Take an arrow of fixed length $a$ and add a random arrow whose three components are independent Gaussians of standard deviation $s$. Record only $c=\cos\theta$, where $\theta$ is the angle between the sum and the fixed arrow. With weak noise, $c$ stays near 1. With overwhelming noise, every direction is equally likely and $c$ is uniform from $-1$ to $1$, with density $\tfrac12$.

The extended Czjzek model does the same with the electric field gradient at a nucleus, a symmetric traceless tensor with five independent components. Draw five Gaussian numbers, add them to a fixed tensor, diagonalize, and record the shape $w$. Its sign is that of the largest principal value $V_{zz}$; its magnitude follows from the asymmetry $\eta$, the difference of the two smaller principal values divided by $V_{zz}$. The curves are the calculated distributions that endless draws would fill.

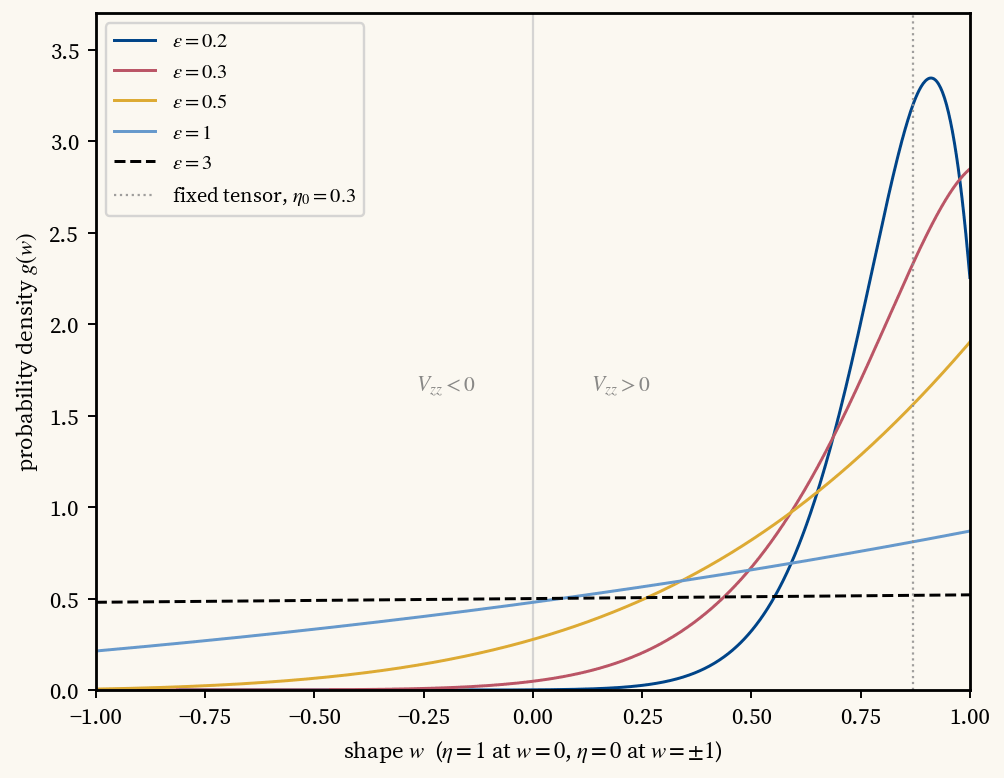

The setting $\varepsilon$ is the root-mean-square size of the noise divided by the size of the fixed tensor. The uniform limit carries over from the arrow: the dashed curve lies almost flat at the same density, $\tfrac12$.

What changes is how fast that limit is reached. Define the tilt of a curve as its height at the right end minus its height at the left end. For the arrow, the leading term at strong noise is

$$\text{tilt}\approx\frac{4}{\sqrt{2\pi}}\,\frac{a}{s}=\frac{4}{\sqrt{2\pi}}\,\frac{\sqrt3}{\varepsilon},$$

which is about 0.9 at $\varepsilon=3$. Now read the tilt of the dashed curve, drawn for the same noise ratio, and compare.

The difference lies in what is recorded. The angle $\theta$ refers to the fixed arrow, so $c$ responds to that arrow in first order. The shape $w$ ignores how the tensor is oriented. Averaged over orientations, the first-order effect of the fixed tensor cancels, and the second-order effect changes only the size distribution. Shape first responds in third order, so the tilt eventually falls as $1/\varepsilon^3$. Tripling $\varepsilon$ then divides it by 27, where the arrow's tilt is divided by 3.

Test this with the light-blue and dashed curves, whose $\varepsilon$ differ by a factor of three. Their tilts differ by well over a factor of ten, but by less than 27, because at $\varepsilon=1$ the noise is not yet strong enough for the limiting law.

The second setting is the fixed tensor's own asymmetry, $\eta_0=0.3$ here, which places the dotted line at $w_0$. At strong noise the tilt is proportional to $w_0$. Choosing $\eta_0=1$ would move the dotted line to the centre and remove the tilt altogether: both signs of $V_{zz}$ would be equally likely at any noise strength. The arrow has no such setting.

All this assumes Gaussian noise with no preferred direction, which a layered crystal, for example, would not supply.